PASSIVITY CONDITIONS OF THE FOUR-PARAMETER FACTORISED DIELECTRIC FUNCTION

1. Statement

Fields vary as exp(−iωt), so a medium that absorbs at ω > 0 has Im ε > 0. One polar mode is described by

ε(ω) = ε∞ (ωL² − ω² − iγLω) / (ωT² − ω² − iγTω),

with ε∞, ωT, ωL, γT and γL positive. L marks the longitudinal and T the transverse frequency and damping. Then

Im ε(ω) ≥ 0 at every ω > 0 if and only if 1 ≤ γL/γT ≤ ωL²/ωT². (1)

For n modes, ε is ε∞ times the product of n such factors, j = 1 … n. Define

S₀ = Σ (γTj/ωTj² − γLj/ωLj²), S∞ = Σ (γLj − γTj).

Passivity then requires

S₀ ≥ 0 and S∞ ≥ 0, (2)

and the loss tangent tan δ = Im ε/Re ε obeys

tan δ / ω → S₀ as ω → 0. (3)

For n = 1, (2) is the same as (1). For n ≥ 2, (2) is necessary but not sufficient, as section 5 shows.

2. Worked case: a model of the A2u mode of hot rutile TiO2

The field lies along the c axis and one mode is kept. All mode parameters here are assumed: ε∞ = 7, ωT = 200 cm⁻¹, ωL = 800 cm⁻¹ and γT = 60 cm⁻¹. Frequencies and dampings are quoted as wavenumbers, that is, divided by 2πc with c the speed of light. The common factor cancels in ε.

Condition (1) confines γL to the range from 60 to 960 cm⁻¹. Three assumed values of γL show the possible outcomes.

Set A, γL = 90 cm⁻¹: both inequalities hold, and the model is passive. At 1 GHz, (3) gives tan δ ≈ 4.53 × 10⁻⁵.

Set B, γL = 40 cm⁻¹: the lower bound is broken. Im ε is negative above 1360 cm⁻¹; at 2000 cm⁻¹ it is −0.0385.

Set C, γL = 1000 cm⁻¹: the upper bound is broken. Im ε is negative below 41.3 cm⁻¹; at 20 cm⁻¹ it is −0.109.

The two limiting frequencies are the zeros of a + gω² in equation (4) below.

|Im ε| is plotted against wavenumber for the three sets, with ε∞ = 7, ωT = 200 cm⁻¹, ωL = 800 cm⁻¹ and γT = 60 cm⁻¹ held fixed. Each sharp dip marks a change of sign: Im ε is negative to the right of the dip for set B and to the left of it for set C. Set A has no such dip, and its Im ε stays positive throughout.

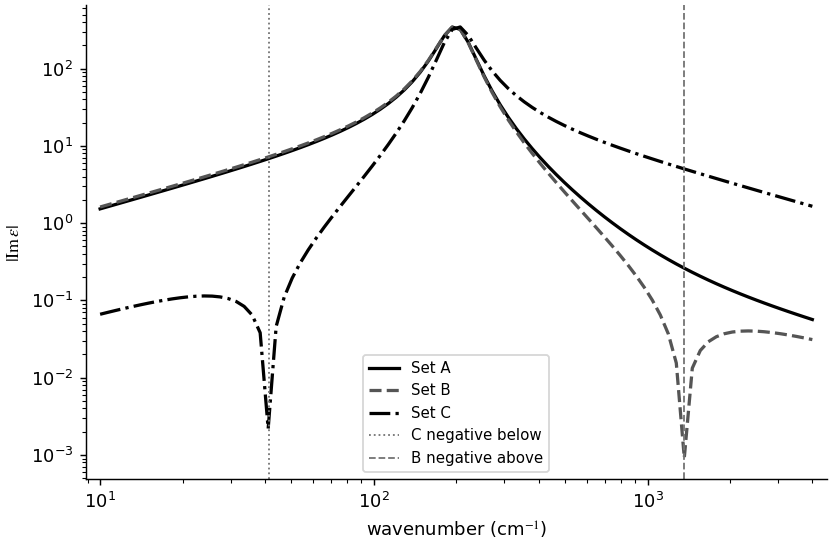

3. First derivation: algebra at real frequency

One mode. Multiply numerator and denominator by the complex conjugate of the denominator. The imaginary part of the new numerator is

ω[γT(ωL² − ω²) − γL(ωT² − ω²)].

Collecting powers of ω gives

Im ε = ε∞ ω (a + gω²) / [(ωT² − ω²)² + γT²ω²], (4)

a = γTωL² − γLωT², g = γL − γT.

The denominator is positive because γT > 0 and ω > 0. The sign of Im ε is therefore that of a + gω².

If a ≥ 0 and g ≥ 0, this sum is nonnegative at every ω. Conversely, suppose the sum is nonnegative at every ω > 0. Letting ω → 0 gives a ≥ 0. Dividing by ω² and letting ω → ∞ gives g ≥ 0. Division of g ≥ 0 by γT, and of a ≥ 0 by γTωT², turns the pair into (1).

Many modes, low frequency. To first order in ω, factor j is

(ωLj²/ωTj²) [1 + iω(γTj/ωTj² − γLj/ωLj²)].

In the product the first-order terms add, so

ε = ε(0)[1 + iωS₀ + O(ω²)], ε(0) = ε∞ Π ωLj²/ωTj².

The ratio of imaginary to real part gives (3). Since ε(0) > 0, a negative S₀ would make Im ε negative at small ω. Hence S₀ ≥ 0.

Many modes, high frequency. To first order in 1/ω, factor j is 1 + i(γLj − γTj)/ω. The product gives

ω Im ε → ε∞ S∞ as ω → ∞,

and hence S∞ ≥ 0. This completes (2).

4. Second derivation: work done by a pulse

Passivity is now stated in time: a field pulse that acts on the medium at rest, and after which the medium returns to rest, does nonnegative net work. Per unit volume this work is

W = ∫ E (dD/dt) dt.

One mode. Let primes denote time derivatives, and introduce an auxiliary variable y(t) by

E = y″ + γT y′ + ωT² y,
D = ε₀ε∞ (y″ + γL y′ + ωL² y).

For the time factor exp(−iωt), the ratio D/(ε₀E) is the ε(ω) of section 1. Substitution gives

W = ε₀ε∞ ∫ (y″ + γT y′ + ωT² y)(y‴ + γL y″ + ωL² y′) dt.

Integrate by parts. The boundary terms vanish because y and its derivatives vanish before the pulse and decay after it. Products whose derivative orders add to an odd number integrate to zero. The remaining products obey

∫ y′y‴ dt = −∫ y″² dt, ∫ y y″ dt = −∫ y′² dt.

Therefore

W = ε₀ε∞ [a ∫ y′² dt + g ∫ y″² dt], (5)

with the same a and g as in (4). If both are nonnegative, W ≥ 0 for every pulse.

For the converse, choose y = f(t/τ), where f is smooth, not identically zero, and of finite duration. The field that produces this y follows from the first equation for y and is also of finite duration. With I₁ and I₂ the integrals of the squared first and second derivatives of f over its argument,

W = ε₀ε∞ [a I₁/τ + g I₂/τ³].

Long pulses (τ → ∞) require a ≥ 0. Short pulses (τ → 0) require g ≥ 0. This is (1) again.

Link to Im ε. In a steady field E₀ cos ωt, the work per period is πε₀E₀² Im ε. The boundary terms now cancel by periodicity, so (5) holds over one period. If y has amplitude Y, then

πε₀E₀² Im ε = πε₀ε∞ ωY² (a + gω²).

Thus the pulse criterion and the criterion Im ε ≥ 0 at every ω > 0 select the same parameters.

Many modes. Write ∂ for d/dt, and put E = M(∂)y and D = ε₀ε∞N(∂)y, where

M(∂) = Π (∂² + γTj∂ + ωTj²), N(∂) = Π (∂² + γLj∂ + ωLj²).

The same integrations by parts leave

W = ε₀ε∞ Σ cₖ ∫ (∂ᵏy)² dt, k = 1 … 2n.

The first and last coefficients are needed. Let m₀ and m₁ be the coefficients of ∂⁰ and ∂¹ in M, and n₀ and n₁ those in N. Then

m₀ = Π ωTj², m₁ = m₀ Σ γTj/ωTj²,
n₀ = Π ωLj², n₁ = n₀ Σ γLj/ωLj²,
c₁ = m₁n₀ − m₀n₁ = m₀n₀S₀.

At the other end, the two highest powers in M are ∂²ⁿ and (Σ γTj)∂²ⁿ⁻¹, and likewise in N with γLj. One integration by parts reverses the sign of the γTj term, so the last coefficient, k = 2n, is S∞.

For y = f(t/τ), the integral in term k scales as τ¹⁻²ᵏ. Long pulses therefore require c₁ ≥ 0, and short pulses require S∞ ≥ 0. This is (2).

For the loss tangent, take a slow steady field. As ω → 0, E₀ → m₀Y and Re ε → ε∞n₀/m₀. The work per period tends to πε₀ε∞c₁ωY², to leading order in ω. Equating this to πε₀E₀² Im ε gives

Im ε → ε∞c₁ω/m₀²,
tan δ → c₁ω/(m₀n₀) = ωS₀,

which is (3).

5. Why the sums do not suffice for several modes

Let F be a single factor that satisfies (1) with both inequalities strict. Consider two modes with identical parameters, so that ε = ε∞F². Both sums in (2) are then positive.

At ω² = ωTωL, the real part of F has the sign of

γLγT − (ωL − ωT)².

If this is negative, then Re F < 0 while Im F > 0. Consequently

Im ε = 2ε∞ Re F Im F < 0.

With the parameters of set A in both factors, Im ε = −56.1 at 400 cm⁻¹. Passivity of each factor thus does not ensure passivity of the product. For several modes, Im ε ≥ 0 has to be tested on the full product at every ω > 0.

6. What each route assumes

Both routes assume a linear, local response, real positive parameters, and a field along a principal axis, so that E and D are parallel and ε is a scalar.

The first route takes ε(ω) at real frequencies as given and demands Im ε ≥ 0 at each ω > 0. It uses γT > 0 to keep the denominator away from zero. It needs no equation of motion and no statement about the response to pulses.

The second route assumes the differential equations for y, a start from rest, and pulses smooth enough for the integrations by parts. It uses γT > 0 and ωT² > 0 to make y decay after the pulse. Its pulse argument needs no decomposition into frequencies; the steady field enters in the link to Im ε and in the loss tangent.